\section*{Magnetic predissociation and its interference with gyroscopic coupling}

\subsection*{Model and result}

A bound level of a $0_u^+$ state of a homonuclear molecule such as Te$_2$ can dissociate if it lies above the asymptote of a $1_u$ state. Both the rotation of the axis and a magnetic field connect $\Omega=0$ with $\Omega=\pm1$. They reach common final states, so their amplitudes interfere.

Angular momenta are in units of $\hbar$. The field $B$ points along the laboratory axis $Z$. The molecular axes are $x,y,z$, with $z$ along the internuclear unit vector $\mathbf u$, which makes the angle $\theta$ with $Z$. The nuclei are spinless and have reduced mass $\mu$. The model Hamiltonian, acting on $R$ times the wave function, is
\begin{equation}
H=-\frac{\hbar^2}{2\mu}\frac{\partial^2}{\partial R^2}+H_{\rm el}+b(R)\,\mathbf N^2+\mu_B B\,m_Z ,\qquad b(R)=\frac{\hbar^2}{2\mu R^2}.
\label{eq:H}
\end{equation}
Here $H_{\rm el}$ includes the spin--orbit interaction, $\mathbf j=\mathbf L+\mathbf S$ is the electronic angular momentum, $\mathbf N=\mathbf J-\mathbf j$ is that of the nuclei, and $\mathbf m=\mathbf L+g_e\mathbf S$, with $g_e$ and $\mu_B$ positive. We keep the $0_u^+$ state $|0\rangle$ and one $1_u$ pair $|\pm1\rangle$, in Hund's case (c), labelled by the eigenvalue $\Omega$ of $j_z$.

Let $\mathbf A$ stand for $\mathbf j$ or $\mathbf m$, with $A_\pm=A_x\pm iA_y$. The reflection $\sigma$ in the $xz$ plane and time reversal $T$ each turn $A_\pm$ into $-A_\mp$ and $A_z$ into $-A_z$. The antiunitary product $\sigma T$ therefore commutes with $A_+$, $j_z$ and $H_{\rm el}$. We choose $|0\rangle$ and $|+1\rangle$ invariant under it, which makes $\langle+1|A_+|0\rangle$ real. With $\sigma|0\rangle=|0\rangle$ and the convention $|-1\rangle=-\sigma|+1\rangle$, two real functions describe the coupling:
\begin{equation}
\langle\pm1|j_\pm|0\rangle=\lambda(R),\qquad \langle\pm1|m_\pm|0\rangle=\zeta(R).
\label{eq:el}
\end{equation}
The same reflection gives $\langle0|m_z|0\rangle=0$, so the Zeeman term has no diagonal element in the unperturbed state $|0\rangle$.

The level $(v,J)$ has energy $E$ and a real normalised radial function $\chi_v$. The continuum of angular momentum $J'$ has the radial Hamiltonian
\begin{equation}
h_{J'}=-\frac{\hbar^2}{2\mu}\frac{d^2}{dR^2}+U_1(R)+b(R)\,J'(J'+1),
\label{eq:h}
\end{equation}
where $U_1$ contains the diagonal terms independent of $J'$ and approaches its asymptote faster than $1/R$. Its real regular solutions $\chi_{EJ'}$ are normalised to $\delta(E-E')$. Define
\begin{equation}
C=-2\sqrt{\frac{\pi}{\hbar}}\,\langle\chi_{EJ}|b\lambda|\chi_v\rangle,\qquad
a_{J'}=\mu_B\sqrt{\frac{\pi}{\hbar}}\,\langle\chi_{EJ'}|\zeta|\chi_v\rangle,\qquad a=a_J .
\label{eq:Ca}
\end{equation}
These constants are real and depend on $v$ and $J$ through the radial functions. The product $Ca$ is unchanged when any electronic or radial function changes sign.

Since $J_Z$ commutes with $H$, each sublevel $M$ of an isolated level decays on its own. We shall show in two ways that, to second order in the couplings and for a common radial overlap $a_{J'}=a$, it loses population at the rate
\begin{equation}
\Gamma(J,M)=C^2J(J+1)+2CaBM+a^2B^2\langle\sin^2\theta\rangle_{JM},
\label{eq:main}
\end{equation}
where, with the abbreviation $X=J(J+1)$,
\begin{equation}
\langle\sin^2\theta\rangle_{JM}=\frac{2\,(X+M^2-1)}{4X-3},\qquad 4X-3=(2J-1)(2J+3).
\label{eq:sin}
\end{equation}

\subsection*{First derivation: golden rule over rotational channels}

Use the basis $|\Omega\rangle|J\Omega M\rangle$, with rotational functions proportional to the Wigner functions $D^{J*}_{M\Omega}$ in the Condon--Shortley convention. The molecule-fixed components of $\mathbf J$ obey the anomalous commutation rules, so that $J_-$ raises $\Omega$, and $\langle J,\pm1,M|J_\mp|J,0,M\rangle=\sqrt X$.

The part of $b(\mathbf J-\mathbf j)^2$ that changes $\Omega$ is the gyroscopic coupling $V_G=-b\,(J_+j_-+J_-j_+)$. It conserves $J$, and at fixed $R$
\begin{equation}
\langle J,\pm1,M|V_G|J,0,M\rangle=-b\lambda\sqrt X .
\label{eq:VG}
\end{equation}

The Zeeman term is $V_Z=\mu_BB\sum_qD^{1*}_{0q}\,m_q$, where the spherical components in the molecular frame are $m_0=m_z$ and $m_{\pm1}=\mp m_\pm/\sqrt2$. The integral over three Wigner functions gives
\begin{equation}
\langle J',\pm1,M|V_Z|J,0,M\rangle=\mp\frac{\mu_BB\zeta}{\sqrt2}\sqrt{\frac{2J+1}{2J'+1}}\;
\langle JM,10|J'M\rangle\,\langle J0,1\,{\pm1}|J'\,{\pm1}\rangle .
\label{eq:VZ}
\end{equation}
For $J\ge1$ the Clebsch--Gordan coefficients are
\begin{equation}
\begin{array}{c|cc}
J' & \langle JM,10|J'M\rangle & \langle J0,1\,{\pm1}|J'\,{\pm1}\rangle\\ \hline
J+1 & \sqrt{\dfrac{(J+1)^2-M^2}{(J+1)(2J+1)}} & \sqrt{\dfrac{J+2}{2(2J+1)}}\\[3ex]
J & \dfrac{M}{\sqrt X} & \mp\dfrac1{\sqrt2}\\[3ex]
J-1 & -\sqrt{\dfrac{J^2-M^2}{J(2J+1)}} & \sqrt{\dfrac{J-1}{2(2J+1)}}
\end{array}
\label{eq:CG}
\end{equation}
In units of $\mu_BB\zeta/2$, the element \eqref{eq:VZ} is therefore $\mp\sqrt{s_+}$ for $J'=J+1$, $M/\sqrt X$ for $J'=J$, and $\pm\sqrt{s_-}$ for $J'=J-1$, where
\begin{equation}
s_+=\frac{(J+2)\,[(J+1)^2-M^2]}{(J+1)(2J+1)(2J+3)},\qquad
s_-=\frac{(J-1)\,(J^2-M^2)}{J(2J-1)(2J+1)} .
\label{eq:s}
\end{equation}

For energy-normalised final states the golden rule reads
\begin{equation}
\Gamma=\frac{2\pi}{\hbar}\sum_{J'}\sum_{\Omega'=\pm1}\bigl|\langle\chi_{EJ'};J'\Omega'M|V_G+V_Z|\chi_v;J0M\rangle\bigr|^2 .
\end{equation}
In the channel $J'=J$ the two amplitudes add before they are squared. By \eqref{eq:Ca}, their sum times $\sqrt{2\pi/\hbar}$ is $(C\sqrt X+aBM/\sqrt X)/\sqrt2$ for either sign of $\Omega'$. The channels $J'=J\pm1$ are reached by the field alone. Summing over the two signs,
\begin{equation}
\Gamma=\Bigl(C\sqrt X+\frac{aBM}{\sqrt X}\Bigr)^2+B^2\bigl(a_{J+1}^2s_++a_{J-1}^2s_-\bigr).
\label{eq:channels}
\end{equation}

Now set $a_{J\pm1}=a$. The first square gives $C^2X+2CaBM$, and the coefficient of $a^2B^2$ is $M^2/X+s_++s_-$. Its part independent of $M$ is
\begin{equation}
\frac{(J+1)(J+2)}{(2J+1)(2J+3)}+\frac{J(J-1)}{(2J-1)(2J+1)}=\frac{2(X-1)}{4X-3},
\end{equation}
and the factor of $M^2$ is
\begin{equation}
\frac1X-\frac{J+2}{(J+1)(2J+1)(2J+3)}-\frac{J-1}{J(2J-1)(2J+1)}=\frac{2}{4X-3}.
\end{equation}
Together they give the fraction in \eqref{eq:sin}. This fraction is the mean of $\sin^2\theta$ because the sum over the complete set of final rotational states equals the expectation value of $|D^1_{01}|^2+|D^1_{0,-1}|^2=\sin^2\theta$. For $J=0$ the single channel is $J'=1$, with $s_+=2/3$, which again agrees with \eqref{eq:sin}. This proves \eqref{eq:main}.

\subsection*{Second derivation: outgoing flux of a vector wave}

We now work in laboratory coordinates, solve the inhomogeneous Schr\"odinger equation for the fragments, and count the probability that leaves. No rotational states of the continuum are introduced.

\paragraph{The source.} At fixed laboratory coordinates of the electrons, $\mathbf N=-i\,\mathbf u\times\nabla_{\mathbf u}$. It commutes with $\mathbf j$ and obeys $\mathbf u\cdot\mathbf N=\mathbf N\cdot\mathbf u=0$. The electronic state $|0\rangle$ depends on $\mathbf u$. Having $\Omega=0$, it is invariant under a joint rotation of the electrons and the axis, so
\begin{equation}
\mathbf N|0\rangle=-\mathbf j\,|0\rangle .
\end{equation}
The bound state is thus $\chi_v(R)\,Y(\mathbf u)\,|0\rangle$, with the spherical harmonic $Y=Y_{JM}$. The product rule gives
\begin{equation}
\mathbf N^2\bigl(Y|0\rangle\bigr)=X\,Y|0\rangle-2\,(\mathbf NY)\cdot\mathbf j\,|0\rangle+Y\,\mathbf j^2|0\rangle .
\label{eq:product}
\end{equation}
The first and last terms conserve $\Omega$, as does the radial kinetic energy. The middle term feeds the continuum.

Introduce the Cartesian combinations
\begin{equation}
|x\rangle=\frac{|+1\rangle+|-1\rangle}{\sqrt2},\qquad |y\rangle=\frac{|+1\rangle-|-1\rangle}{i\sqrt2}.
\end{equation}
By \eqref{eq:el}, the $1_u$ parts of $j_n|0\rangle$ and $m_n|0\rangle$ are $\lambda|n\rangle/\sqrt2$ and $\zeta|n\rangle/\sqrt2$ for $n=x,y$, while the $z$ components have no such part. A $1_u$ wave function $F_x|x\rangle+F_y|y\rangle$ is therefore a vector field $\mathbf F(R,\mathbf u)$ perpendicular to $\mathbf u$. In this representation the $1_u$ part of $H$ acting on the bound state is
\begin{equation}
\mathbf Q=\frac{\chi_v}{\sqrt2}\bigl(-2b\lambda\,\mathbf N+\mu_BB\zeta\,\mathbf e_\perp\bigr)Y,\qquad
\mathbf e_\perp=\mathbf e_Z-\mathbf u\cos\theta ,
\label{eq:source}
\end{equation}
where $\mathbf e_Z$ is the unit vector along the field.

\paragraph{The outgoing wave.} Take the Hamiltonian within the $1_u$ state to be $h_J$ for every direction $\mathbf u$ and both components of $\mathbf F$. To first order in the couplings,
\begin{equation}
(E-h_J)\,\mathbf F=\mathbf Q .
\end{equation}
Let $k$ be the asymptotic wave number. The homogeneous equation has a regular solution $f\to\sin(kR+\delta)$ and an outgoing solution $f^+\to e^{i(kR+\delta)}$, with Wronskian $f\,df^+/dR-f^+df/dR=-k$. The slope of the Green function must jump by $2\mu/\hbar^2$ at $R=R'$, so
\begin{equation}
G(R,R')=-\frac{2\mu}{\hbar^2k}\,f(R_<)\,f^+(R_>),
\end{equation}
with $R_<$ and $R_>$ the smaller and the larger of $R$ and $R'$. Beyond the range of $\chi_v$,
\begin{equation}
\mathbf F\to-\frac{2\mu}{\hbar^2k}\,e^{i(kR+\delta)}\int_0^\infty f\,\mathbf Q\,dR' .
\end{equation}
The bound state has unit norm, so its decay rate equals the outgoing flux, which is the velocity $\hbar k/\mu$ times $|\mathbf F|^2$, integrated over directions:
\begin{equation}
\Gamma=\frac{4\mu}{\hbar^3k}\int d^2u\,\Bigl|\int_0^\infty f\,\mathbf Q\,dR\Bigr|^2 .
\end{equation}
The energy-normalised function is $\chi_{EJ}=(2\mu/\pi\hbar^2k)^{1/2}f$. Inserting \eqref{eq:source} and using \eqref{eq:Ca},
\begin{equation}
\Gamma=\int d^2u\,\bigl|\,(C\,\mathbf N+aB\,\mathbf e_\perp)\,Y\,\bigr|^2 .
\label{eq:square}
\end{equation}

\paragraph{The three terms.} Since $\mathbf N$ is Hermitian, $\int|\mathbf NY|^2d^2u=X$. Since $\mathbf u\cdot\mathbf N=0$, we have $\mathbf e_\perp\cdot\mathbf N=N_Z$, and the cross term is $2CaBM$. Finally $|\mathbf e_\perp|^2=\sin^2\theta$. These are the three terms of \eqref{eq:main}.

It remains to evaluate the angular mean. By the Wigner--Eckart theorem, two symmetric traceless tensors are proportional within a level of given $J$. For laboratory components $p,q$,
\begin{equation}
u_pu_q-\tfrac13\delta_{pq}=\kappa\Bigl[\tfrac12(N_pN_q+N_qN_p)-\tfrac13X\delta_{pq}\Bigr].
\label{eq:equiv}
\end{equation}
Multiply by $N_p$ on the left and $N_q$ on the right, and sum. The left side becomes $-X/3$, again because $\mathbf u\cdot\mathbf N=0$. The rule $\mathbf N\times\mathbf N=i\mathbf N$ gives $\sum N_pN_qN_pN_q=X(X-1)$, so the right side becomes
\begin{equation}
\kappa\Bigl[\tfrac12X^2+\tfrac12X(X-1)-\tfrac13X^2\Bigr]=\kappa\,\frac{X(4X-3)}{6}.
\end{equation}
Hence $\kappa=-2/(4X-3)$ for $J\ge1$; for $J=0$ both sides of \eqref{eq:equiv} vanish. The $ZZ$ component yields
\begin{equation}
\langle\sin^2\theta\rangle_{JM}=\frac23+\frac{2\,(M^2-X/3)}{4X-3},
\label{eq:sin2}
\end{equation}
which equals \eqref{eq:sin} and completes the second proof.

\subsection*{Quenching and orientation}

Over the $2J+1$ sublevels $M$ averages to zero and $M^2$ to $X/3$. By \eqref{eq:sin2} the mean rate is
\begin{equation}
\overline\Gamma=C^2J(J+1)+\tfrac23a^2B^2 .
\label{eq:mean}
\end{equation}
The interference drops out, and the field adds Van Vleck's $B^2$ quenching rate, whose angular factor is independent of $J$.

Let the level also radiate at a rate $\Gamma_r$ independent of $M$ and $B$, and put $\Gamma_0=\Gamma_r+C^2X$. A weak steady pump that feeds the sublevels at field-independent rates $p_M$, without coherence between them, maintains the populations
\begin{equation}
n_M=\frac{p_M}{\Gamma_r+\Gamma(J,M)} .
\label{eq:pop}
\end{equation}
The fluorescence yield, summed over directions and polarisations, is $\Phi=\Gamma_r\sum n_M/\sum p_M$. For equal $p_M$, expansion of \eqref{eq:pop} gives
\begin{equation}
\frac{\Phi(B)}{\Phi(0)}=1-\frac{2a^2B^2}{3\Gamma_0}+\frac{4C^2a^2B^2X}{3\Gamma_0^2}+O(B^4)
=1-\frac{2a^2B^2}{3}\,\frac{\Gamma_r-C^2X}{\Gamma_0^2}+O(B^4).
\label{eq:yield}
\end{equation}
Odd powers cancel because $\Gamma$ is unchanged when $M$ and $B$ are both reversed. The square of the cross term survives the average: a weak field lowers the yield if $C^2X<\Gamma_r$ and raises it if $C^2X>\Gamma_r$.

For $J\ge1$ define the orientation $\mathcal P=\langle M\rangle/\sqrt X$ and the alignment $\mathcal A=\langle3M^2-X\rangle/X$, with means taken over the surviving molecules. An ensemble prepared with equal populations in $M$ and $-M$ has $\mathcal P=0$. In free decay it starts with $d\langle M\rangle/dt=-\langle M\Gamma\rangle$, to which the terms of \eqref{eq:main} even in $M$ contribute nothing. With $\langle M^2\rangle=X(1+\mathcal A)/3$,
\begin{equation}
\frac{d\mathcal P}{dt}\bigg|_{t=0}=-\tfrac23\,CaB\sqrt X\,(1+\mathcal A).
\label{eq:dP}
\end{equation}
For a steady pump with $p_M=p_{-M}$ and alignment $\mathcal A_p$, the expansion of \eqref{eq:pop} gives likewise
\begin{equation}
\mathcal P=-\frac{2CaB\sqrt X}{3\Gamma_0}\,(1+\mathcal A_p)+O(B^3).
\label{eq:P}
\end{equation}
The term in $\mathcal A$ is the conversion of alignment into orientation. The term $1$ shows that an isotropic population is oriented as well. The orientation reverses with the field and measures the sign of $Ca$, on which neither \eqref{eq:mean} nor \eqref{eq:yield} depends.

\subsection*{A model of a Te$_2$ level}

Take two identical spinless nuclei of mass 130 amu. Exchange symmetry then admits odd $J$ in a $0_u^+$ state, and we take $J=15$. Assume constant $\lambda$ and $\zeta$ with $\zeta/\lambda=2$, a rotational function $b$ fixed at its value for an assumed distance of 3 \AA, and an assumed ratio $C^2/\Gamma_r=0.002$. The numbers that follow belong to this model. The radial overlap cancels in
\begin{equation}
\frac aC=-\frac{\mu_B\zeta}{2b\lambda},
\end{equation}
and $b/hc=0.0288$ cm$^{-1}$ gives $a/C=-16.2$ T$^{-1}$.

The table lists rates in units of $\Gamma_r$, from \eqref{eq:main} and \eqref{eq:mean}, and steady-state quantities from the unexpanded populations \eqref{eq:pop}. The yield and $\mathcal P_{\rm iso}$ refer to equal $p_M$. The last column refers to $p_M\propto J^2-M^2$, which by \eqref{eq:CG} describes excitation from an isotropic level $J-1$ with light polarised along $Z$; this pump has $\mathcal A_p=-0.440$.

\begin{center}
\begin{tabular}{cccccccc}
$B$ (T) & $\Gamma(J,J)$ & $\Gamma(J,0)$ & $\Gamma(J,-J)$ & $\overline\Gamma$ & $\Phi(B)/\Phi(0)$ & $\mathcal P_{\rm iso}$ & $\mathcal P_{\rm al}$\\ \hline
0 & 0.480 & 0.480 & 0.480 & 0.480 & 1 & 0 & 0\\
0.2 & 0.306 & 0.490 & 0.695 & 0.494 & 0.997 & 0.0448 & 0.0251\\
1 & 0.0170 & 0.742 & 1.96 & 0.830 & 0.897 & 0.183 & 0.105\\
2 & 0.572 & 1.53 & 4.46 & 1.88 & 0.604 & 0.216 & 0.130
\end{tabular}
\end{center}

Because $Ca<0$, a sublevel with positive $M$ outlives its partner $-M$, and the orientation is positive. For $M=J$ the square in \eqref{eq:channels} vanishes at $B=-(J+1)C/a=0.988$ T. As $s_-=0$ for this sublevel, it then decays through $J'=J+1$ alone, at the fraction $(J+2)/[J(2J+3)]=0.0343$ of its zero-field predissociation rate.

The field $B$ runs from zero to 2 T in the plot, which shows on a logarithmic scale the rates of the sublevels $M=J$, $0$ and $-J$ and the mean $\overline\Gamma$, for $J=15$ and $C^2/\Gamma_r=0.002$. The interference speeds up the decay of $M=-J$ and takes the rate of $M=J$ through a deep minimum, just below the marked field of 0.988 T at which its channel $J'=J$ closes. The rate of $M=0$ and the mean contain no cross term and grow only through the term in $B^2$.

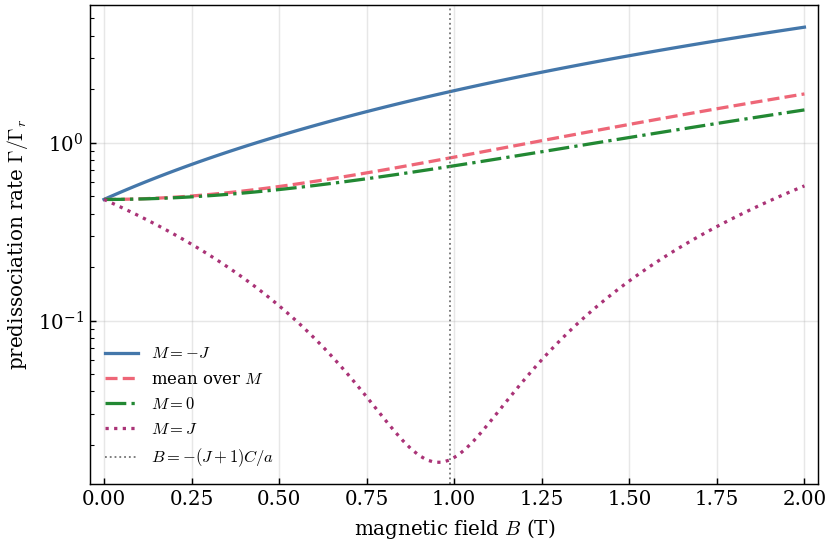

\subsection*{What each route assumes}

\paragraph{Both routes.} They share the Hamiltonian \eqref{eq:H}, spinless nuclei and case (c) states. The amplitude is of first order in the couplings, and the Zeeman interaction within the continuum is left out. The level is isolated: its width $\hbar\Gamma$ and its shifts are small compared with the distance to other bound levels and with the energy range over which the overlaps \eqref{eq:Ca} vary. The symmetry $\sigma T$ makes $C$ and $a$ real, so that no phase factor enters the cross term.

Both also assume a single $1_u$ continuum. For several mutually uncoupled continua $\nu$ the rates add, and $C^2$, $Ca$ and $a^2$ become $\sum C_\nu^2$, $\sum C_\nu a_\nu$ and $\sum a_\nu^2$. By the Cauchy--Schwarz inequality, the magnitude of the second sum is then at most the geometric mean of the other two.

\paragraph{The first route.} It takes the golden rule as given. It needs one phase convention for the ladder elements in \eqref{eq:VG} and the Wigner functions in \eqref{eq:VZ}, since their relative sign fixes the sign of the cross term. It keeps a separate radial function for each $J'$ as far as \eqref{eq:channels}, and assumes equal overlaps $a_{J'}$ in the last step. The terms $C^2X$ and $2CaBM$ therefore hold without that assumption, which serves to reduce the $B^2$ term to $a^2B^2\langle\sin^2\theta\rangle_{JM}$.

\paragraph{The second route.} It replaces the golden rule by an outgoing-wave boundary condition and the conservation of probability, and it needs no phase convention for rotational functions. In exchange it assumes from the start one radial Hamiltonian $h_J$ for the whole continuum, so that the direction of the axis is a fixed parameter while the fragments separate. This premise is stronger than that of the first route, because it makes the phase shifts of the three channels equal as well as their overlaps. Under it the rate takes the form \eqref{eq:square}, the squared norm of the sum of a rotational and a magnetic vector, and the interference is their scalar product.